# Two heat paths out of a QFN regulator: predicting the response to five changes

Dear colleague,

Your QFN power regulator sits soldered to a four-layer board, with no heat sink, and turns 2 W into heat in air at 300 K. Suppose you change one thing at a time:

1. Copper is removed from the board, which adds 5 K/W between board and air.
2. Voids in the solder under the pad add the same 5 K/W between junction and board.
3. A thicker mould cap adds the same 5 K/W between junction and package top.
4. A heat sink is mounted on the package top.
5. The air that cools the board becomes 20 K warmer, while the air over the package stays as it was.

Which way does the junction temperature move each time, and how far? One formula and one rule drawn from it answer all five.

## The model and its result

The two-resistor model joins the junction, at temperature $T_J$, to the package top (the "case", $T_C$) through $R_{JC}$, and to a board node beside the package ($T_B$) through $R_{JB}$. I count the solder joint as part of $R_{JB}$. Outside the package, $R_{CA}$ leads from the top to the air and $R_{BA}$ from the board node to the air.

The premises are a steady state, resistances that do not depend on temperature or power, one temperature per node, all the heat $P$ released at the junction, and no heat flow between the two paths. $P$ stays fixed in all five changes. Write

$$R_t = R_{JC}+R_{CA},\qquad R_b = R_{JB}+R_{BA},\qquad S = R_t+R_b .$$

Let the top path end in air at $T_1$ and the board path in air at $T_2$. The heat released equals the heat carried away:

$$P=\frac{T_J-T_1}{R_t}+\frac{T_J-T_2}{R_b}.$$

Solving for $T_J$ gives

$$T_J=\theta_{JA}P+f_tT_1+f_bT_2,\qquad f_t=\frac{R_b}{S},\quad f_b=\frac{R_t}{S},$$

with

$$\theta_{JA}=\frac{(R_{JC}+R_{CA})(R_{JB}+R_{BA})}{R_{JC}+R_{CA}+R_{JB}+R_{BA}} .$$

When both paths end in the same ambient, $T_1=T_2=T_A$, the weights add to one and $T_J-T_A=\theta_{JA}P$. The top path then carries $\theta_{JA}P/R_t=f_tP$ and the board path $f_bP$. The power divides inversely to the path resistances, so the weights are also the power fractions.

## A rule for changing one resistance

Add $\delta$ anywhere in series on the board path, and let $f_b'=R_t/(S+\delta)$ be the new board fraction. The heat $f_b'P$ now crosses an extra temperature step $f_b'P\delta$. For the rest of the network, this step is the same as a board-side ambient raised by $f_b'P\delta$. The junction follows a change of that ambient with weight $f_b$. Hence

$$\Delta\theta_{JA}=f_b\,f_b'\,\delta .$$

The effect is the added resistance times the old power fraction times the new one. The same argument gives $f_tf_t'\delta$ for the top path, with $f_t'=R_b/(S+\delta)$. Both forms hold for either sign of $\delta$, as long as the path resistance stays positive. For $\delta\to0$ they reduce to the slopes $\partial\theta_{JA}/\partial R_b=f_b^2$ and $\partial\theta_{JA}/\partial R_t=f_t^2$.

## The starting point

The numbers belong to a model regulator. I assume $R_{JC}=$ 20 K/W, $R_{JB}=$ 5 K/W and $R_{BA}=$ 25 K/W. The top is a square of side 6 mm, and I assume a heat transfer coefficient $h=$ 15 W/(m² K) from it to the air, so that $R_{CA}=1/(hA)=$ 1852 K/W, where $A$ is the top area.

This gives $R_t=$ 1872 K/W and $R_b=$ 30 K/W. The fractions are $f_t=$ 0.0158 and $f_b=$ 0.984, and $\theta_{JA}=$ 29.53 K/W. The junction sits at 359.1 K.

## Change 1: less copper on the board

**Reasoning.** The added resistance lies on the path that carries more than nine tenths of the heat, before and after the change. The junction must warm. The product of the two fractions lies between $(9/10)^2$ and 1, so the junction warms by more than $(9/10)^2P\delta$ and by less than $P\delta$ itself, which is 10 K.

The board node warms too. It sits at the fraction $R_{BA}/R_b$ of the junction's rise above ambient, and both that fraction and the rise increase.

**Calculation.** The rule gives $\Delta\theta_{JA}=$ 4.83 K/W. The junction warms by 9.66 K and the board node by 9.69 K.

## Change 2: voids in the solder

**Reasoning.** $\theta_{JA}$ contains $R_{JB}$ and $R_{BA}$ through their sum alone. The junction therefore warms by exactly as much as in change 1, and its temperature cannot tell you which fault you have.

The board node can. Its rise above ambient is $f_bPR_{BA}$. Now $R_{BA}$ is unchanged and $f_b$ has fallen, because a little heat has moved to the top path. The board node cools.

**Calculation.** The junction again warms by 9.66 K. Since $f_b-f_b'=f_b\,\delta/(S+\delta)$, the board node cools by

$$f_bPR_{BA}\,\frac{\delta}{S+\delta},$$

which is 0.129 K. In this model, a hotter junction over a warmer board node points to the board-to-air side, and a hotter junction over a slightly cooler board node points to the joint.

## Change 3: a thicker mould cap

**Reasoning.** The junction must warm again, since one of its two exits has become harder to pass. But less than a fiftieth of the heat takes this exit, and the fraction enters twice. The effect on $\theta_{JA}$ is below $(1/50)^2\delta$.

The package top moves the other way. Its rise above ambient is $f_tPR_{CA}$, and $f_t$ has fallen while $R_{CA}$ has not changed.

**Calculation.** The rule gives $\Delta\theta_{JA}=$ 0.00124 K/W, so the junction warms by 0.00248 K. The top cools by $f_tPR_{CA}\,\delta/(S+\delta)=$ 0.153 K. A thermocouple on the top would report an improvement while the junction gets hotter.

Changes 1 and 3 add the same $\delta$, so $S+\delta$ is the same in both, and the ratio of their effects is

$$\frac{f_bf_b'}{f_tf_t'}=\left(\frac{R_t}{R_b}\right)^2 .$$

Here that ratio is 3890.

## Change 4: a heat sink on the package top

**Reasoning.** Let the heat sink, with its interface layer, replace $R_{CA}$ by an assumed 30 K/W, and leave the board path as it was. The junction cools, because one exit has become easier.

For the size, it is tempting to reuse the lesson of change 3 and call the top path unimportant. That lesson came from a small $f_t$, and the heat sink changes $f_t$ itself. A safer estimate uses the new pair of paths, 50 K/W beside 30 K/W. Two parallel resistances combine to a value between half the smaller and half the larger. The new $\theta_{JA}$ must lie between 15 and 25 K/W, and this whole range is below the starting value.

**Calculation.** The new top fraction is $f_t'=$ 0.375. With $\delta=-$1822 K/W, the rule lowers $\theta_{JA}$ by 10.78 K/W, to 18.75 K/W. The junction cools by 21.6 K.

The starting slope $f_t^2$, multiplied by the same $\delta$, would have promised a reduction of 0.453 K/W. It misses the factor $f_t'/f_t=$ 23.8, the growth of the top fraction.

$R_{CA}$ is varied in the plot below, with $R_{JC}=$ 20 K/W and $R_b=$ 30 K/W held fixed, and $\theta_{JA}$ is drawn from the full formula and from the starting slope. The two agree near the bare top. Towards the heat sink the full result drops well below the slope's estimate, which hardly moves.

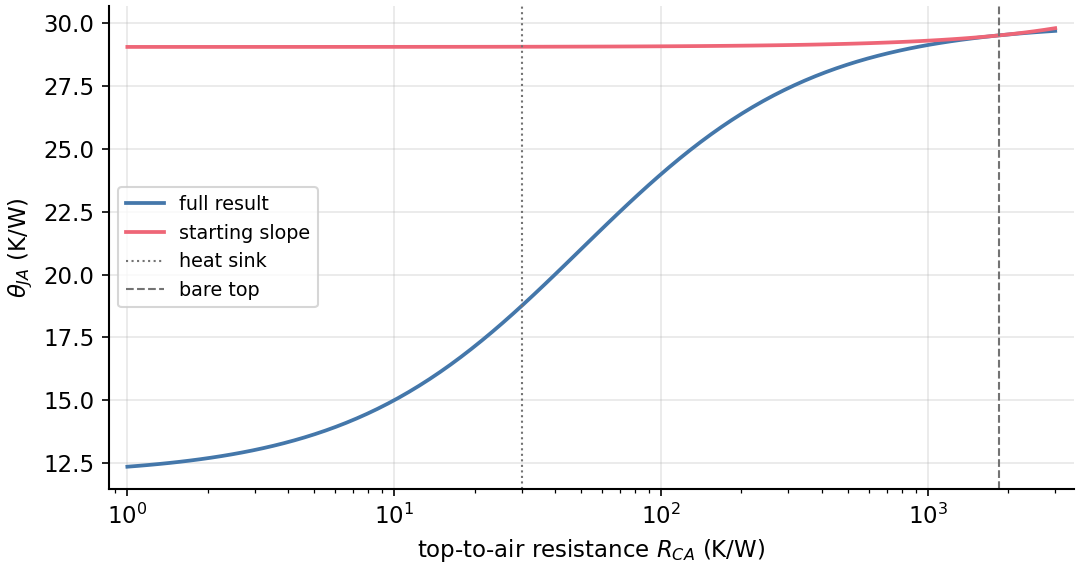

Two consequences matter for your measurements:

- The difference between junction and top is $T_J-T_C=f_tPR_{JC}$. It grows from 0.631 K to 15 K. The top was a close stand-in for the junction without the heat sink, and it is a poor one with it.
- Better heat sinks meet a floor. As $R_{CA}\to0$, $\theta_{JA}$ falls to $R_{JC}R_b/(R_{JC}+R_b)=$ 12 K/W. To go lower, you must change $R_{JC}$ or the board path.

## Change 5: warmer air at the board

**Reasoning.** No resistance has changed, so $\theta_{JA}$ has not changed either. What fails is the premise of a common ambient, and the form with $T_1$ and $T_2$ takes over. The junction follows the board-side air with weight $f_b$. It warms by more than nine tenths of the 20 K, but by less than all of it. Some heat moves from the board path to the top path.

**Calculation.** With $T_1=T_A$ and $T_2=T_A+\Delta T$, the junction warms by $f_b\Delta T=$ 19.7 K. The top path carries

$$\frac{T_J-T_A}{R_t}=f_tP+\frac{\Delta T}{S},$$

so its flow grows from 0.0315 W to 0.0421 W.

If you divide the junction's rise above the air over the package by the power, you obtain

$$\frac{T_J-T_A}{P}=\theta_{JA}+\frac{f_b\Delta T}{P}.$$

This is 39.37 K/W, and it looks like a degraded package. The extra term depends on $P$, which gives it away. Measure at two powers with both air temperatures held fixed: the slope of $T_J$ against $P$ returns $\theta_{JA}$ itself.

## The five answers together

| Change | $\theta_{JA}$ (K/W) | $T_J$ (K) | What else moves |
|---|---|---|---|
| None | 29.53 | 359.1 | |
| 1. Less copper | 34.36 | 368.7 | board node warms |
| 2. Solder voids | 34.36 | 368.7 | board node cools |
| 3. Thicker mould cap | 29.53 | 359.1 | package top cools |
| 4. Heat sink on top | 18.75 | 337.5 | junction-to-top difference grows |
| 5. Warmer air at the board | 29.53 | 378.7 | top path carries more heat |

To predict a sixth change, ask first which path it touches and what fraction of the heat flows there. Then ask what fraction will flow there afterwards. The product of the two fractions tells you how much of the changed resistance the junction feels.